\section*{Logarithmic high-injection recombination at a uniform interface-state continuum}

\paragraph{Statement.}
Let an interface carry states of constant density $D_{it}$ per area and energy throughout the gap. Each state captures electrons and holes with the same coefficient $c$. The electron and hole densities per volume at the surface are equal, $n=p>n_i$, and lie far below the effective density of states $N_b$, taken equal for both bands. In steady state the net recombination rate per area is
\begin{equation}
U = c\,kT D_{it}\sqrt{n^2-n_i^2}\;\mathrm{arccosh}\frac{n}{n_i}.
\label{eq:U}
\end{equation}
With the recombination velocity defined as $S=U/n$, high injection $n\gg n_i$ gives
\begin{equation}
S \simeq c\,kT D_{it}\ln\frac{2n}{n_i}.
\label{eq:S}
\end{equation}

\paragraph{Premises and conventions.}
Carriers obey Boltzmann statistics, states exchange carriers with the two bands independently of each other, and degeneracy factors of the states are set to one. Energies $E$ are measured against the intrinsic level $E_i$, which lies at midgap because both bands have the same $N_b$. Then
\begin{equation}
n_1=n_i e^{(E-E_i)/kT},\qquad p_1=n_i e^{-(E-E_i)/kT},\qquad n_i=N_b e^{-E_g/2kT}.
\end{equation}
A state with occupancy $f$ gains electrons from the conduction band at the net rate $c[n(1-f)-n_1f]$ and loses them to the valence band at the net rate $c[pf-p_1(1-f)]$. Equating the two gives $f=(n+p_1)/(n+p+n_1+p_1)$. With $n=p$ and $n_1p_1=n_i^2$, the recombination rate per state is
\begin{equation}
\rho(E)=\frac{c\,(n^2-n_i^2)}{2n+n_1+p_1}.
\label{eq:rate}
\end{equation}

\paragraph{Wrong attempt.}
The following argument is wrong and ends in a wrong answer.

\begin{quote}
In high injection $n\gg n_i$, so $n_i^2$ is dropped from the numerator of the rate per state and $n_1+p_1$ from its denominator. Every state in the gap then recombines at the rate
\begin{equation}
\rho_{\mathrm w}=\frac{c\,n}{2}.
\label{eq:fault}
\end{equation}
Integration over the entire gap with this equal weight gives
\begin{equation}
U_{\mathrm w}=\frac{c\,n}{2}D_{it}E_g,\qquad
S_{\mathrm w}=\frac{c}{2}D_{it}E_g .
\label{eq:wrong}
\end{equation}
\end{quote}

\paragraph{Symptom.}
The velocity $S_{\mathrm w}$ does not contain $n$. Division of (\ref{eq:rate}) by $n$ gives
\begin{equation}
\frac{\rho(E)}{n}=\frac{c\,(1-n_i^2/n^2)}{2+(n_1+p_1)/n}.
\end{equation}
As $n$ rises, the numerator rises and the denominator falls. The contribution of every state to $S$ therefore grows with injection, and so must $S$ itself. A constant $S_{\mathrm w}$ contradicts the rate law from which it was drawn.

\paragraph{Faulty line.}
The fault is (\ref{eq:fault}), applied at all energies. At midgap $n_1+p_1=2n_i$, and the condition $n\gg n_i$ permits this sum to be dropped against $2n$. At the conduction-band edge $n_1=N_b\gg n$, and the state re-emits most captured electrons before it captures a hole. The inequality $n_1+p_1<2n$ reads $\cosh[(E-E_i)/kT]<n/n_i$ and holds for
\begin{equation}
|E-E_i|<kT\,\mathrm{arccosh}\frac{n}{n_i}.
\label{eq:window}
\end{equation}
At the limits of this window the denominator of (\ref{eq:rate}) is twice $2n$, so the rate is half of what it would be without $n_1+p_1$.

The quasi-Fermi levels set the window. For $n=p$ their separation is $\Delta F=2kT\ln(n/n_i)$, and for $n\gg n_i$ the full width of (\ref{eq:window}) tends to $\Delta F+2kT\ln 2$.

\paragraph{Mended derivation.}
Put $x=(E-E_i)/kT$, $n/n_i=\cosh a$ with $a>0$, and $g=E_g/2kT$. Since $n_1+p_1=2n_i\cosh x$, the integral of $D_{it}\,\rho(E)$ over the gap is
\begin{equation}
U_{\mathrm{gap}}=c\,kT D_{it}\,\frac{n^2-n_i^2}{2n_i}\int_{-g}^{g}\frac{dx}{\cosh x+\cosh a}.
\end{equation}
The integrand has an elementary antiderivative, because
\begin{equation}
\frac{d}{dx}\ln\frac{\cosh\frac{x+a}{2}}{\cosh\frac{x-a}{2}}
=\frac12\left[\tanh\frac{x+a}{2}-\tanh\frac{x-a}{2}\right]
=\frac{\sinh a}{\cosh x+\cosh a}.
\end{equation}
Insertion of the limits, with $n_i\sinh a=\sqrt{n^2-n_i^2}$, yields
\begin{equation}
U_{\mathrm{gap}}=c\,kT D_{it}\sqrt{n^2-n_i^2}\;L,\qquad
L=\ln\frac{\cosh\frac{g+a}{2}}{\cosh\frac{g-a}{2}} .
\label{eq:gap}
\end{equation}
Writing the hyperbolic cosines as exponentials gives
\begin{equation}
L=a-\delta,\qquad \delta=\ln\frac{1+e^{-(g-a)}}{1+e^{-(g+a)}} .
\end{equation}
For $u>v>0$ one has $0<\ln(1+u)-\ln(1+v)<u-v$. Hence $0<\delta<2e^{-g}\sinh a$. Since $\tanh a<a$ and $e^{-g}=n_i/N_b$,
\begin{equation}
0<\frac{\delta}{a}<2e^{-g}\cosh a=\frac{2n}{N_b}.
\label{eq:bound}
\end{equation}
For $n\ll N_b$ the term $\delta$ drops out, and $a=\mathrm{arccosh}(n/n_i)$ gives (\ref{eq:U}).

For high injection write $r=n/n_i$. Then
\begin{equation}
\frac{S}{c\,kT D_{it}}=\sqrt{1-\frac{1}{r^2}}\;\ln\!\left(r+\sqrt{r^2-1}\right).
\end{equation}
The logarithm differs from $\ln 2r$ by $\ln[(1+\sqrt{1-1/r^2})/2]$, which tends to zero. Replacing the prefactor by one changes the product by less than $(\ln 2r)/r^2$, which also tends to zero. This proves (\ref{eq:S}).

\paragraph{Size of the error.}
Since $E_g=2kT\ln(N_b/n_i)$, subtraction of (\ref{eq:S}) from $S_{\mathrm w}$ leaves
\begin{equation}
S_{\mathrm w}-S=c\,kT D_{it}\ln\frac{N_b}{2n}.
\label{eq:excess}
\end{equation}
The wrong answer is too large for $n<N_b/2$, and its excess grows as injection falls.

Consider a model of the 4H-SiC/SiO$_2$ interface at 300 K with $D_{it}$ = 10¹² cm$^{-2}$\,eV$^{-1}$. The compiled band gap is 3.26 eV (Deguchi 2016); its temperature is not stated, and the model uses it at the temperature of the interface. Assumed parameters are $N_b$ = 2 × 10¹⁹ cm$^{-3}$ and $c$ = 10⁻⁸ cm$^3$\,s$^{-1}$. They give $n_i$ = 8.28 × 10⁻⁹ cm$^{-3}$.

At a surface density $n$ = 10¹⁵ cm$^{-3}$ the quantities are as follows.
\begin{itemize}
\item The window (\ref{eq:window}) is 2.78 eV wide, against the gap of 3.26 eV.
\item The rate law (\ref{eq:rate}) gives a state at the conduction-band edge a fraction 1.0 × 10⁻⁴ of the rate $cn/2$ that the wrong attempt assigns to it.
\item The correct velocity is $S$ = 1.39 × 10⁴ cm\,s$^{-1}$, and the wrong one is $S_{\mathrm w}$ = 16300 cm\,s$^{-1}$.
\item The wrong answer is too large by 17.1 percent.
\end{itemize}

The same model at three surface densities gives:

\begin{center}
\begin{tabular}{lll}
\hline
$n$ (cm$^{-3}$) & $S$ (cm\,s$^{-1}$) & Excess of $S_{\mathrm w}$ (percent)\\
\hline
10¹³ & 1.27 × 10⁴ & 28.1\\
10¹⁵ & 1.39 × 10⁴ & 17.1\\
10¹⁷ & 1.51 × 10⁴ & 7.88\\
\hline
\end{tabular}
\end{center}

The coefficient $c$ and the density $D_{it}$ cancel from the percentages, which depend on $E_g/kT$ and $n/N_b$. A tenfold rise in $n$ adds $c\,kT D_{it}\ln 10$ to $S$, here 595 cm\,s$^{-1}$, while $S_{\mathrm w}$ stays fixed.

Replacing the equal weight (\ref{eq:fault}) by the rate law (\ref{eq:rate}) confines recombination to the window (\ref{eq:window}); the figure shows this as $\rho(E)/(cn/2)$ across the gap for the three densities of the table, with $T$ = 300 K, $E_g$ = 3.26 eV and $N_b$ = 2 × 10¹⁹ cm$^{-3}$ held fixed. Each curve is flat around midgap and drops towards the band edges, where the wrong attempt keeps its full rate. Each hundredfold rise in $n$ moves the two flanks outward by the same energy, which is the logarithmic growth of $S$.

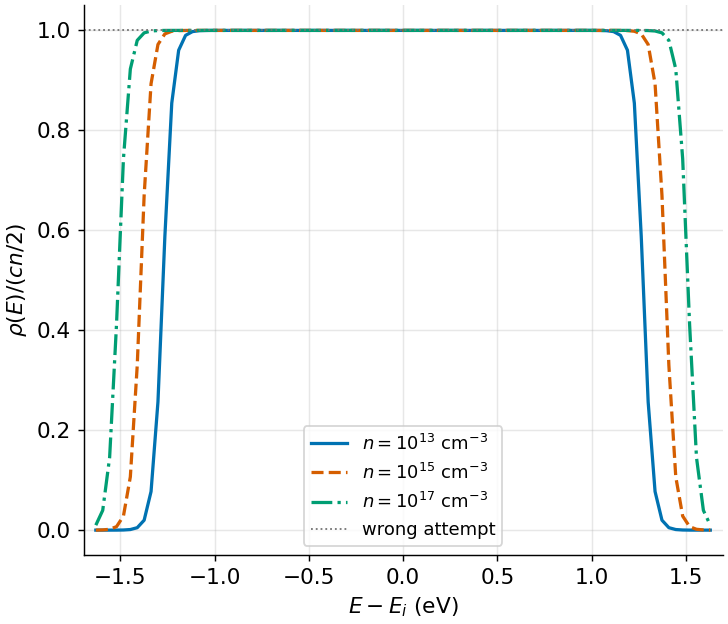

